Dear colleague,

The $g$ tensor of a $t_{2g}^5$ ion in an axial field is fixed by two numbers, a mixing angle $\theta$ and an orbital reduction factor $k$. I derive it here so that you can pass from the spin–orbit constant and the axial splitting to your resonance fields, and I then evaluate it for a model of Rh⁴⁺ in Sr₂RhO₄.

## Premises

Angular momenta are in units of $\hbar$, and the Bohr magneton $\mu_B$ is positive. The results hold under four premises.

1. A single ion, coupled to no other ion, sits at the centre of a rigid octahedron whose ligands lie on the $x$, $y$ and $z$ axes. The site symmetry is $D_{4h}$, with $z$ as the fourfold axis.
2. Five electrons occupy the three $t_{2g}$ orbitals, and all other configurations are left out. The orbitals and the electron repulsion keep cubic symmetry. The distortion enters as a spin-independent one-electron potential.
3. The spin–orbit coupling is a one-electron operator of cubic symmetry. Its constant $\lambda$, defined below, is positive.
4. A magnetic field $\mathbf B$ couples to each electron through $\mu_B\mathbf B\cdot(\mathbf L+2\mathbf s)$, with the spin $g$ factor set to 2. I treat it to first order, taking $\mu_BB$ small compared with the gap above the ground doublet.

Five electrons in six spin orbitals have six states, which form the single term ${}^2T_{2g}$. By Schur's lemma the repulsion is a constant on this term, and I drop it.

## The effective orbital momentum

Call the real, normalised orbitals $|X\rangle$, $|Y\rangle$ and $|Z\rangle$, with angular parts $yz$, $zx$ and $xy$. For pure $d$ functions, $L_z=-i(x\partial_y-y\partial_x)$ gives

$$L_z\,yz=-i\,zx,\qquad L_z\,zx=i\,yz,\qquad L_z\,xy=-i(x^2-y^2).$$

The last function lies outside the $t_{2g}$ space and is removed by projection. For $p$ functions the same operator gives $L_zx=iy$, $L_zy=-ix$ and $L_zz=0$, which is the same matrix with the opposite sign. Cyclic permutation of the axes extends this to $L_x$ and $L_y$. The projected $\mathbf L$ is therefore $-\mathbf l$, where $\mathbf l$ has the matrices of an angular momentum 1. The eigenstates $|m\rangle$ of $l_z$ are

$$|0\rangle=|Z\rangle,\qquad |\pm1\rangle=\mp\frac{|X\rangle\pm i|Y\rangle}{\sqrt2},$$

and the nonzero elements of $l_\pm=l_x\pm il_y$ equal $\sqrt2$.

Now let the orbitals contain ligand admixtures of the same cubic symmetry. An axial vector transforms as $T_1$, which occurs once in $T_2\otimes T_2$, so the Wigner–Eckart theorem leaves one free factor: $\mathbf L\to-k\,\mathbf l$. I take $0<k\le1$, with $k=1$ for pure $d$ functions. The Zeeman operator becomes $\mu_B\mathbf B\cdot\mathbf M$, where

$$\mathbf M=-k\,\mathbf l+2\,\mathbf s. \tag{1}$$

By the same theorem the spin–orbit operator is a multiple of $\mathbf l\cdot\mathbf s$. I write it as $-\lambda\,\mathbf l\cdot\mathbf s$, so that for pure $d$ functions $\lambda$ is the coefficient of $\mathbf L\cdot\mathbf s$.

In $D_{4h}$ the orbital $Z$ belongs to one irreducible representation and the pair $X,Y$ to another. The axial potential thus has one value on $Z$, where $l_z^2=0$, and another on $X$ and $Y$, where $l_z^2=1$. Up to a constant, one electron has the Hamiltonian

$$H_e=-\lambda\,\mathbf l\cdot\mathbf s-\Delta\,l_z^2 .$$

In this convention $\Delta>0$ places the $xy$ electron level above the $yz$ and $zx$ levels.

## From five electrons to one hole

Let $|F\rangle$ be the filled shell, let $c_i$ remove an electron from spin orbital $i$, and let $A=\sum_{pq}a_{pq}c_p^\dagger c_q$ be a Hermitian one-electron operator. The anticommutation rules give $\langle F|c_i^\dagger c_p^\dagger c_qc_j|F\rangle=\delta_{ij}\delta_{pq}-\delta_{iq}\delta_{pj}$, and hence

$$\langle F|c_i^\dagger A\,c_j|F\rangle=\delta_{ij}\operatorname{tr}a-a_{ji}. \tag{2}$$

Time reversal $\Theta$ undoes the transposition in the last term. It conjugates coefficients, leaves the real orbitals unchanged, and acts as

$$\Theta|{\uparrow}\rangle=|{\downarrow}\rangle,\qquad \Theta|{\downarrow}\rangle=-|{\uparrow}\rangle,\qquad \Theta|m\rangle=(-1)^m|{-m}\rangle .$$

I give the label $\phi$ to the five-electron state in which the spin orbital $\Theta\phi$ is empty. Suppose that $\Theta a\Theta^{-1}=\eta a$ with $\eta=\pm1$. Since $\Theta$ is antiunitary, $\langle\Theta\chi|a|\Theta\phi\rangle=\eta\langle\phi|a|\chi\rangle$, and (2) says that $A$ acts on the labels as $\operatorname{tr}a-\eta a$.

The operator $\mathbf M$ is traceless and odd under time reversal, so the hole keeps (1) unchanged. The operator $H_e$ is even, so it changes sign. Dropping the constant $\operatorname{tr}H_e=-4\Delta$, I obtain the hole Hamiltonian

$$H=\lambda\,\mathbf l\cdot\mathbf s+\Delta\,l_z^2. \tag{3}$$

Because $\Theta$ commutes with rotations and $|F\rangle$ is invariant, the hole states rotate as their labels do.

## What the double group fixes

A rotation by $2\pi$ reverses the sign of all six states, so they carry spinor representations. They are even under inversion, and it suffices to use the double groups $O^*$ and $D_4^*$ of the proper rotations.

A quarter turn about $z$ sends $yz\to-zx$, $zx\to yz$ and $xy\to-xy$. This is minus its action on $x$, $y$ and $z$. With spin included and $\mathbf j=\mathbf l+\mathbf s$, the physical rotation is

$$C_4=-\exp(-i\pi j_z/2). \tag{4}$$

The extra sign expresses the relation $T_2=A_2\otimes T_1$ of the cubic group. In Bethe's notation, true angular momenta $1/2$ and $3/2$ carry $\Gamma_6$ and $\Gamma_8$ of $O^*$, so our states span

$$A_2\otimes(\Gamma_6\oplus\Gamma_8)=\Gamma_7\oplus\Gamma_8 .$$

At $\Delta=0$ the identity $\mathbf l\cdot\mathbf s=\tfrac12[j(j+1)-\tfrac{11}{4}]$ puts the $j=1/2$ doublet $\Gamma_7$ at $-\lambda$ and the $j=3/2$ quartet $\Gamma_8$ at $\lambda/2$.

The group $D_4^*$ has two spinor representations, the doublets $\Gamma_6$ and $\Gamma_7$, whose characters for $C_4$ are $\sqrt2$ and $-\sqrt2$. By (4), a pair with $j_z=\pm m_j$ has the character $-2\cos(\pi m_j/2)$. The one pair with $m_j=3/2$ is therefore $\Gamma_6$, and the two pairs with $m_j=1/2$ are both $\Gamma_7$. The axial field can mix the two $\Gamma_7$ doublets with each other, but neither with $\Gamma_6$.

Operators within a $\Gamma_7$ doublet transform as $\Gamma_7\otimes\Gamma_7$. On the classes $E$, $2C_4$, $C_2$, $2C_2'$, $2C_2''$ of $D_4$ this product has the characters $4,2,0,0,0$, so that, in the labels of $D_4$,

$$\Gamma_7\otimes\Gamma_7=A_1\oplus A_2\oplus E .$$

The component $M_z$ belongs to $A_2$ and the pair $(M_x,M_y)$ to $E$. Each occurs once, so you have two constants to measure, $g_\parallel$ and $g_\perp$.

## The ground doublet

Write $\mathbf l\cdot\mathbf s=l_zs_z+\tfrac12(l_+s_-+l_-s_+)$, which shows that $H$ conserves $j_z$. The $\Gamma_6$ states $|{+1},\uparrow\rangle$ and $|{-1},\downarrow\rangle$ are eigenstates with energy $E_6=\Delta+\lambda/2$. For $j_z=1/2$, in the basis $|0,\uparrow\rangle$, $|{+1},\downarrow\rangle$,

$$H=\begin{pmatrix}0&\lambda/\sqrt2\\ \lambda/\sqrt2&\Delta-\lambda/2\end{pmatrix}.$$

This matrix is real and symmetric, so its lower eigenvector can be written as

$$|+\rangle=\sin\theta\,|0,\uparrow\rangle-\cos\theta\,|{+1},\downarrow\rangle, \tag{5}$$

with $\theta$ chosen to minimise

$$\begin{aligned}\langle+|H|+\rangle&=(\Delta-\lambda/2)\cos^2\theta-\sqrt2\,\lambda\sin\theta\cos\theta\\&=\frac{2\Delta-\lambda}{4}-\frac{(\lambda-2\Delta)\cos2\theta+2\sqrt2\,\lambda\sin2\theta}{4}.\end{aligned}$$

The last numerator is the scalar product of the unit vector $(\cos2\theta,\sin2\theta)$ with a fixed vector of length

$$W=\sqrt{(\lambda-2\Delta)^2+8\lambda^2}.$$

It is largest when the two are parallel, which gives

$$\cos2\theta=\frac{\lambda-2\Delta}{W},\qquad \sin2\theta=\frac{2\sqrt2\,\lambda}{W},\qquad \tan2\theta=\frac{2\sqrt2\,\lambda}{\lambda-2\Delta}. \tag{6}$$

Since $\lambda>0$, you must take the branch $0<\theta<\pi/2$. On it $\cot2\theta$ falls linearly with $\Delta$, so $\theta$ rises monotonically from $0$ to $\pi/2$ as $\Delta$ runs from $-\infty$ to $\infty$.

The minimum and the maximum of the expectation value are the two $\Gamma_7$ energies,

$$E_\pm=\frac{2\Delta-\lambda\pm W}{4}. \tag{7}$$

From $W>|\lambda-2\Delta|$ it follows that $E_-<\Delta-\lambda/2<E_6$. The level $E_-$ is thus the ground level for every $\Delta$. As $H$ commutes with $\Theta$, the Kramers partner

$$|-\rangle=\Theta|+\rangle=\sin\theta\,|0,\downarrow\rangle-\cos\theta\,|{-1},\uparrow\rangle \tag{8}$$

has the same energy.

## The Zeeman matrix

First-order degenerate perturbation theory requires the matrix of $\mathbf M$ between the states (5) and (8). I express it through a pseudospin $\tilde{\mathbf S}$, whose components are half the Pauli matrices in the basis $|+\rangle$, $|-\rangle$.

The operator $M_z$ conserves $j_z$ and is diagonal in the doublet. Its value is $1$ on $|0,\uparrow\rangle$ and $-(1+k)$ on $|{+1},\downarrow\rangle$, and the signs are reversed on the time-reversed states. Hence

$$\langle\pm|M_z|\pm\rangle=\pm\left[\sin^2\theta-(1+k)\cos^2\theta\right].$$

The operator $M_+=M_x+iM_y=-k\,l_++2s_+$ raises $j_z$ by one, so its one possible element in the doublet is $\langle+|M_+|-\rangle$. Acting on (8), it gives

$$M_+|-\rangle=\left(2\sin\theta+\sqrt2\,k\cos\theta\right)|0,\uparrow\rangle-\sqrt2\,k\sin\theta\,|{+1},\downarrow\rangle .$$

The scalar product with (5) is

$$\langle+|M_+|-\rangle=2\sin^2\theta+2\sqrt2\,k\sin\theta\cos\theta ,$$

and $M_-$ follows by Hermitian conjugation. Within the doublet, then, $M_z=g_\parallel\tilde S_z$ and $M_\pm=g_\perp\tilde S_\pm$. The Zeeman Hamiltonian is

$$H_Z=\mu_B\left[g_\parallel B_z\tilde S_z+g_\perp\left(B_x\tilde S_x+B_y\tilde S_y\right)\right],$$

with

$$\boxed{\begin{aligned}g_\parallel&=-2\left[(1+k)\cos^2\theta-\sin^2\theta\right],\\ g_\perp&=2\sin^2\theta+2\sqrt2\,k\sin\theta\cos\theta .\end{aligned}} \tag{9}$$

Inserting (6) through the double-angle formulas expresses these in the parameters of the Hamiltonian:

$$g_\parallel=-k-(2+k)\frac{\lambda-2\Delta}{W},\qquad g_\perp=1+\frac{2\Delta+(4k-1)\lambda}{W}. \tag{10}$$

For any real vector $\mathbf b$, the eigenvalues of $\mathbf b\cdot\tilde{\mathbf S}$ are $\pm|\mathbf b|/2$. A field at an angle $\beta$ to the $z$ axis therefore splits the doublet by $g(\beta)\mu_BB$, where

$$g(\beta)=\sqrt{g_\parallel^2\cos^2\beta+g_\perp^2\sin^2\beta}. \tag{11}$$

Your resonance positions thus determine the magnitudes $|g_\parallel|=2|(1+k)\cos^2\theta-\sin^2\theta|$ and $|g_\perp|$. The separate signs depend on the basis: replacing $|-\rangle$ by $-|-\rangle$ reverses $g_\perp$ and leaves $g_\parallel$ alone. A unitary change of basis turns $\tilde{\mathbf S}$ by a proper rotation, so the determinant $g_\parallel g_\perp^2$ is independent of that choice.

## Limits and the sign of the axial field

At $\Delta=0$ we have $W=3\lambda$, $\sin^2\theta=1/3$ and $\cos^2\theta=2/3$. Equation (9) gives

$$|g_\parallel|=g_\perp=\frac{2+4k}{3}, \tag{12}$$

which equals 2 for $k=1$. The projection theorem confirms this independently. Within $j=1/2$ it gives $\mathbf l\to\tfrac43\mathbf j$ and $\mathbf s\to-\tfrac13\mathbf j$, so that $\mathbf M\to-\tfrac13(2+4k)\,\mathbf j$. This isotropic, negative tensor is the cubic limit of (9) in the basis $|+\rangle$, $-|-\rangle$.

For $\Delta/\lambda\to\infty$ within the model, $\theta\to\pi/2$. The hole occupies $xy$ and both factors tend to the spin value 2. For $\Delta/\lambda\to-\infty$, $\theta\to0$, so that $g_\parallel\to-2(1+k)$ and $g_\perp\to0$. Between these limits $g_\parallel$ rises monotonically. It vanishes at $\tan^2\theta=1+k$, which by (6) means

$$\frac{\Delta}{\lambda}=\frac12+\frac{k}{\sqrt{2(1+k)}} .$$

You can read the sign of $\Delta$ from the anisotropy without knowing $k$. The difference and the sum of the two factors in (9) are

$$g_\perp-g_\parallel=2\cos\theta\left[\sqrt2\,k\sin\theta+(1+k)\cos\theta\right],$$

$$g_\perp+g_\parallel=2\left(\sqrt2\sin\theta-\cos\theta\right)\left[\sqrt2\sin\theta+(1+k)\cos\theta\right].$$

On our branch $\cos\theta$ and both square brackets are positive, so $g_\perp^2-g_\parallel^2$ has the sign of $\sqrt2\tan\theta-1$. That quantity vanishes at $\Delta=0$ and increases with $\Delta$. Hence $g_\perp>|g_\parallel|$ for $\Delta>0$, and $g_\perp<|g_\parallel|$ for $\Delta<0$.

## A model of Rh⁴⁺ in Sr₂RhO₄

Formal charges Sr²⁺ and O²⁻ leave rhodium as Rh⁴⁺, with five $4d$ electrons. I model its site by the four premises, with the assumed parameters $\lambda$ = 100 meV, $\Delta$ = −30 meV and $k$ = 0.8. The numbers that follow belong to this single-ion model and are not properties of the compound.

Equation (6) gives $W$ = 325 meV and $\theta$ = 30.3°. The hole has the weight $\sin^2\theta$ = 0.254 in the $xy$ orbital. The $\Gamma_6$ doublet lies 141 meV above the ground level, and by (7) the upper $\Gamma_7$ doublet lies 162 meV above it. From (9),

$g_\parallel$ = −2.18 and $g_\perp$ = 1.49.

Their magnitudes lie on either side of the cubic value (12), which is 1.73, with $|g_\parallel|>g_\perp$ as the negative $\Delta$ requires.

How would the two magnitudes that you measure change with the axial splitting? The plot shows $|g_\parallel|$ and $g_\perp$ from (9) against $\Delta$ at fixed $\lambda$ = 100 meV and $k$ = 0.8, with a vertical line at the model value of −30 meV. The curves cross at the cubic value at $\Delta=0$, so their order gives you the sign of $\Delta$, and $|g_\parallel|$ touches zero at 92 meV, where $g_\parallel$ changes sign.

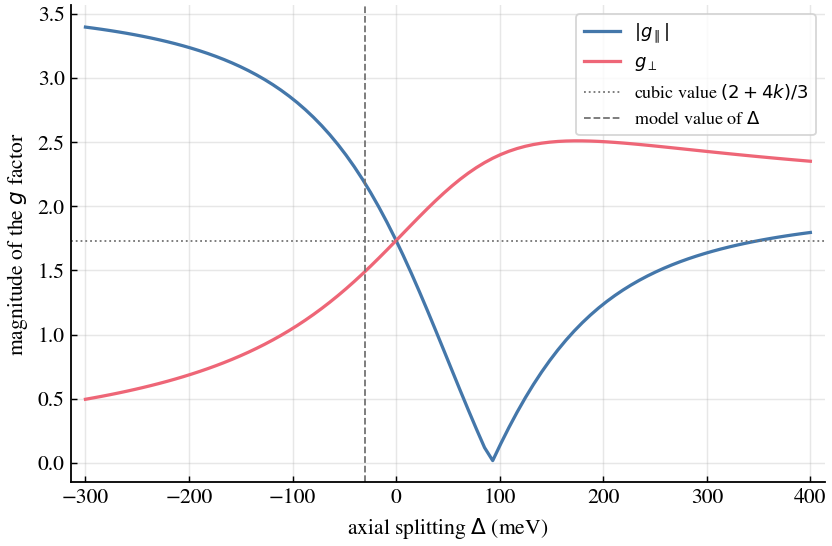

Suppose that you work at a frequency $\nu$ = 10 GHz. The quantum $h\nu$ = 0.0414 meV is less than a thousandth of the gap to $\Gamma_6$, in keeping with premise 4. By (11), the resonance condition $h\nu=g(\beta)\mu_BB$ is met at 0.328 T for a field along the fourfold axis and at 0.479 T for a field perpendicular to it. At both fields, diagonalising the full six-state Hamiltonian $H+\mu_B\mathbf B\cdot\mathbf M$ gives a ground-doublet splitting equal to $h\nu$ to within one part in ten thousand.